# Growth of a dewetting hole under strong slip

A liquid film of thickness $h_0$ lies on a solid that it does not wet. A round hole of radius $R(t)$ opens in it, and the liquid from the hole collects in a rim. The six problems below derive the law $R\propto t^{2/3}$ for a film that slips strongly, derive the linear law of the opposite limit from the same force balance, and apply the result to a model polymer film.

**Conventions.** The contact line sits at radius $R$ and moves outward at $V=dR/dt>0$. The distance outward from the contact line is $y$, the height above the solid is $z$. The rim covers $0<y<w$ and has peak height $H$. The liquid is Newtonian with viscosity $\eta$ and surface tension $\gamma$. The slip length $b$ is defined by $u(0)=b\,u'(0)$, where $u(z)$ is the outward velocity and the prime means $d/dz$. Forces are quoted per length of contact line.

**Premises.** The rim is mature: $w\ll R$ and $H\gg h_0$. It keeps its shape, so $H/w$ is constant. Its slopes are small. At leading order in $w/R$ and $h_0/H$, the height-averaged velocity is $V$ throughout the rim. Shear in the liquid and sliding at the wall are the dissipation counted; stretching of the film and motion ahead of the rim are left out. Inertia and evaporation are left out as well.

## Problem 1: How wide is the rim?

Model the rim profile by the parabola
$$h(y)=T\,y\left(1-\frac{y}{w}\right),\qquad T=\tan\theta ,$$
with a fixed edge angle $\theta$. Find $w$ and $H$ as functions of $R$.

### Solution

The peak lies at $y=w/2$, so
$$H=\frac{Tw}{4}.$$
The cross-section has the area
$$A=\int_0^w h\,dy=\frac{Tw^2}{6}.$$

The rim holds all the liquid that once covered the disc of radius $R+w$. The profile is symmetric about $y=w/2$, so the volume of the ring is its area times the circumference at that radius:
$$2\pi\left(R+\frac w2\right)A=\pi(R+w)^2h_0 .$$
Solving for the area and expanding in $w/R$ gives
$$A=\frac{h_0R}{2}\,\frac{(1+w/R)^2}{1+w/(2R)}=\frac{h_0R}{2}\left[1+\frac{3w}{2R}+\dots\right].$$

For a mature rim the leading term remains, $A=h_0R/2$. Equating it to $Tw^2/6$ yields
$$w=\sqrt{\frac{3h_0R}{T}},\qquad H=\frac{\sqrt{3Th_0R}}{4}.$$

Both lengths grow as $R^{1/2}$. This exponent does not depend on the parabola: any fixed shape has $A=c\,w^2$ with a constant $c$, and then $w=\sqrt{h_0R/(2c)}$. The parabola supplies the value $c=T/6$.

## Problem 2: What pulls the rim outward?

Take $\theta$ to be the equilibrium contact angle as well. Find the capillary driving force, and show that it is constant at leading order in $w/R$.

### Solution

Let $\gamma_{sv}$ and $\gamma_{sl}$ be the energies per area of the bare and the covered solid. Removing a unit area of flat film replaces $\gamma+\gamma_{sl}$ by $\gamma_{sv}$. The change is the spreading coefficient
$$S=\gamma_{sv}-\gamma_{sl}-\gamma .$$
Young's law, $\gamma_{sv}=\gamma_{sl}+\gamma\cos\theta$, turns it into
$$S=-\gamma(1-\cos\theta),\qquad |S|=\gamma(1-\cos\theta).$$

The rim costs some energy, because its curved surface is longer than the flat one that it replaces. For small slopes the extra length in the cross-section is
$$\frac12\int_0^w\left(\frac{dh}{dy}\right)^2dy=\frac{T^2w}{6}\equiv\varepsilon w .$$
The energy relative to the unbroken film is therefore
$$E(R)=-\pi R^2|S|+2\pi R\,\gamma\varepsilon w .$$

The driving force per length is $f=-(2\pi R)^{-1}dE/dR$. With $w\propto R^{1/2}$, the product $Rw$ has the derivative $3w/2$, and
$$f=|S|-\frac{3\gamma\varepsilon w}{2R}.$$

For small angles $|S|\simeq\gamma\theta^2/2$ and $\varepsilon\simeq\theta^2/6$, so this is
$$f\simeq|S|\left(1-\frac{w}{2R}\right).$$
At leading order in $w/R$ the driving force is the constant $|S|$.

## Problem 3: What is the wall friction at a given slip length?

A layer of local thickness $h$ flows along the wall with height-averaged velocity $U$. Its upper surface carries no shear stress. Find the wall stress $\tau$ and the dissipation per wall area for any $b$.

### Solution

For small slopes the pressure does not vary across the layer, and the momentum balance is $\eta u''=\partial p/\partial y$, independent of $z$. With $u'(h)=0$, $\eta u'(0)=\tau$ and $u(0)=b\,u'(0)$, the velocity is
$$u(z)=\frac{\tau}{\eta}\left(b+z-\frac{z^2}{2h}\right).$$
Its average over the height is
$$U=\frac1h\int_0^hu\,dz=\frac{\tau}{\eta}\left(b+\frac h3\right),$$
and hence
$$\tau=\frac{\eta U}{b+h/3}.$$

The ratio of the velocities at the surface and at the wall is
$$\frac{u(h)}{u(0)}=1+\frac{h}{2b}.$$
For $h/b\to0$ it tends to 1. The layer then moves as a plug, and the stress becomes $\tau=\eta U/b$, independent of the thickness. For $b=0$ the stress is $3\eta U/h$.

The dissipation has a part from shear and a part from sliding:
$$\eta\int_0^h u'^2\,dz+\frac{\eta}{b}u(0)^2=\frac{\tau^2h}{3\eta}+\frac{\tau^2b}{\eta}=\tau U .$$
The power lost per wall area is the wall stress times the average velocity, whatever the slip length.

## Problem 4: How fast does a rim of given size move?

Combine the preceding results into a formula for $V$ that holds for any ratio $H/b$. Extract the limits of strong and of weak slip.

### Solution

The capillary power $|S|V$ equals the dissipation. Since $U=V$ under the whole rim, Problem 3 gives
$$|S|V=V\int_0^w\tau\,dy,\qquad |S|=\eta V\int_0^w\frac{dy}{b+h(y)/3}.$$

Put $y=ws$, so that $h=4Hs(1-s)$, and define $m=H/(3b)$. Then
$$|S|=\frac{\eta Vw}{b}\,I(m),\qquad I(m)=\int_0^1\frac{ds}{1+4m\,s(1-s)} .$$
The substitution $s=(1+q)/2$ changes $4s(1-s)$ into $1-q^2$, and the integral becomes elementary:
$$I(m)=\int_0^1\frac{dq}{1+m-mq^2}=\frac{\operatorname{arsinh}\sqrt m}{\sqrt{m(1+m)}} .$$

**Strong slip, $H\ll b$.** Expanding the integrand for small $m$ gives $I=1-2m/3+\dots$. At leading order the friction is that of a plug, and
$$V=\frac{b|S|}{\eta w}.$$
The speed falls as the rim widens, because every added strip of contact area brings the same friction stress.

**Weak slip, $H\gg b$.** For large $m$, $\operatorname{arsinh}\sqrt m\to\frac12\ln(4m)$ and $I\to\ln(4m)/(2m)$. With $H/w=T/4$ the speed is
$$V=\frac{T|S|}{6\eta\,\ln[4H/(3b)]} .$$
The width has dropped out except inside the logarithm: a wider rim is also a higher one, and its shear stress is lower in proportion.

The speed $V$, in units of $T|S|/\eta$, is plotted against $H/b$ for the full friction integral and for plug flow; in these units no other parameter enters. The two curves coincide for $H\ll b$, and at $H=b$ the full speed is 1.21 times the plug value. For higher rims the full curve flattens, while the plug speed keeps falling as $1/H$.

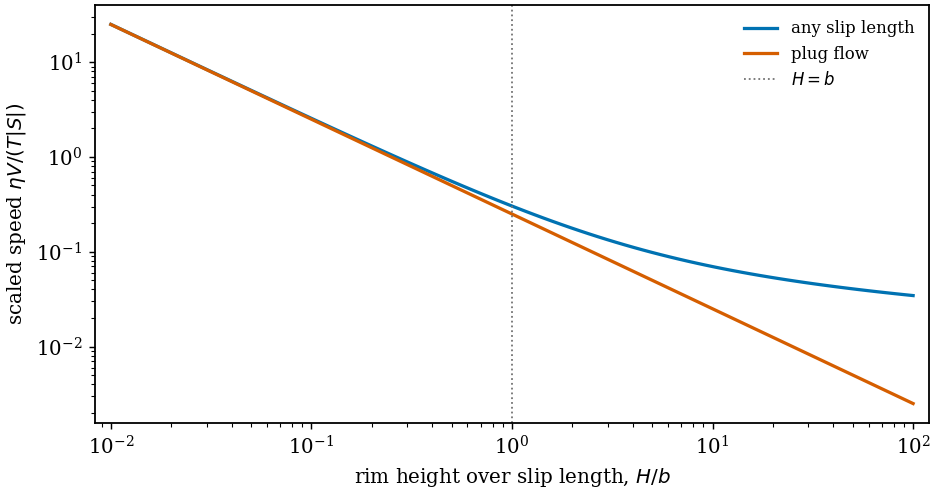

**No slip.** At $b=0$ the integral of $3/h$ diverges at both edges. Leaving out a strip of width $a$ at each edge gives
$$|S|=\frac{6\eta V}{T}\ln\frac{w-a}{a}.$$
If $a/w$ is fixed, $V$ is constant and $R$ grows linearly in time. If $a$ itself is fixed, the linear law acquires a slow logarithmic drift.

## Problem 5: What is the growth law?

Integrate the equation of motion for strong slip. Find how the radius depends on time and on film thickness.

### Solution

Insert the width from Problem 1 into the speed of the plug:
$$\frac{dR}{dt}=\frac{b|S|}{\eta}\sqrt{\frac{T}{3h_0R}}\equiv\frac{K}{\sqrt R},\qquad K=\frac{b|S|}{\eta}\sqrt{\frac{T}{3h_0}} .$$
Separating the variables, with $R=R_0$ at $t=t_0$, gives
$$R^{3/2}-R_0^{3/2}=\frac32K(t-t_0).$$

A plot of $R^{3/2}$ against time is therefore a straight line. Count time from the point where this line, extended backward, reaches $R=0$. Then
$$\boxed{R(t)=\left[\frac{3b|S|}{2\eta}\sqrt{\frac{T}{3h_0}}\;t\right]^{2/3}}$$

This origin of time is a convention. The hole need not have obeyed the law while its rim was still forming.

Three consequences follow.

- The speed is $V=\frac{2}{3}\,R/t$, so it decreases as $t^{-1/3}$.
- At equal time on this clock, $R\propto h_0^{-1/3}$. A thicker film feeds a wider rim, which meets more friction.
- An eightfold time brings a fourfold radius. Under the linear law it would bring an eightfold radius.

The exponent rests on three facts: the driving force is constant, the friction is proportional to $wV$, and $w\propto R^{1/2}$. For a general fixed shape, $K$ contains $2c$ in place of $T/3$, and the exponent is the same.

The law also has an upper end. The rim height grows with $R$ and reaches the slip length when $H=b$, at the radius
$$R_b=\frac{16\,b^2}{3Th_0}.$$
The strong-slip law requires $R\ll R_b$. For $R\gg R_b$ the weak-slip speed of Problem 4 takes over, and the growth approaches the linear law up to its logarithm.

## Problem 6: A polystyrene film on a silane-primed wafer

Consider a model of an entangled polystyrene film on a silane-primed silicon wafer. The film is 100 nm thick. The following parameters are assumed: viscosity $\eta=$ 20000 Pa s, slip length $b=$ 10 µm, surface tension $\gamma=$ 0.03 N/m and contact angle $\theta=$ 0.35 rad. The melt is treated as Newtonian; the entanglements enter through the assumed $\eta$ and $b$.

(a) Find the driving force and the constant $K$.

(b) Find the time, rim size and speed at radii of 100, 200 and 400 µm.

(c) Check the premises on the rim size, and find how the finite ratio $H/b$ changes the time.

### Solution

**(a)** The driving force is
$$|S|=\gamma(1-\cos\theta),$$
which is 0.00182 N/m. With $T=\tan\theta=$ 0.365, the growth constant $K$ is 1.00 µm$\,\sqrt{\text{µm}}$/s.

**(b)** Problem 1 gives $w$ and $H$, Problem 4 gives $V=b|S|/(\eta w)$, and Problem 5 gives $t=\frac{2}{3}\,R/V$.

| $R$ (µm) | $t$ (min) | $w$ (µm) | $H$ (µm) | $V$ (nm/s) |
|---|---|---|---|---|
| 100 | 11.1 | 9.07 | 0.827 | 100 |
| 200 | 31.3 | 12.8 | 1.17 | 70.9 |
| 400 | 88.6 | 18.1 | 1.65 | 50.2 |

From the first row to the last the radius grows fourfold and the time eightfold, while the speed halves. The time elapsed between these two rows is 77.5 min. This difference does not depend on the choice of time origin.

If the hole had kept the speed of the first row, as under a linear law, the same growth would have taken 49.8 min. The widening rim accounts for the longer time.

**(c)** Over the range of the table, $w/R$ and $h_0/H$ are largest in the first row, where they equal 0.0907 and 0.121. The ratio $H/b$ is largest in the last row, where it equals 0.165. All three stay below $1/5$.

Two of the first corrections in $w/R$ follow from Problems 1 and 2. In the middle row, the next term of the volume balance raises the area $A$ by 9.6 percent. The cost of the rim surface lowers the driving force by 3.5 percent. The table is the leading-order result and omits both.

For the finite ratio $H/b$, keep the factor $I(m)$ in the friction. Then $dt=(\eta w/b|S|)\,I(m)\,dR$. Let $R_f$ be the final radius and $m_f$ the value of $m$ there. Since $w$ and $m$ both grow as $R^{1/2}$, the substitution $R=R_fs^2$ gives the ratio of the full time to the plug-flow time:
$$\frac{t_{\text{full}}}{t}=3\int_0^1s^2\,I(m_fs)\,ds .$$
For the last row this ratio is 0.9734. The full time is shorter by 2.7 percent, because the upper part of the rim runs ahead of the liquid at the wall and a given average velocity then needs less wall stress.

The rim height would reach the slip length at $R_b=$ 14.6 mm. Every radius in the table lies below this value, on the strong-slip side. Within the stated premises, the model film therefore follows
$$R(t)=\left(\frac32Kt\right)^{2/3}$$
with the value of $K$ found in part (a).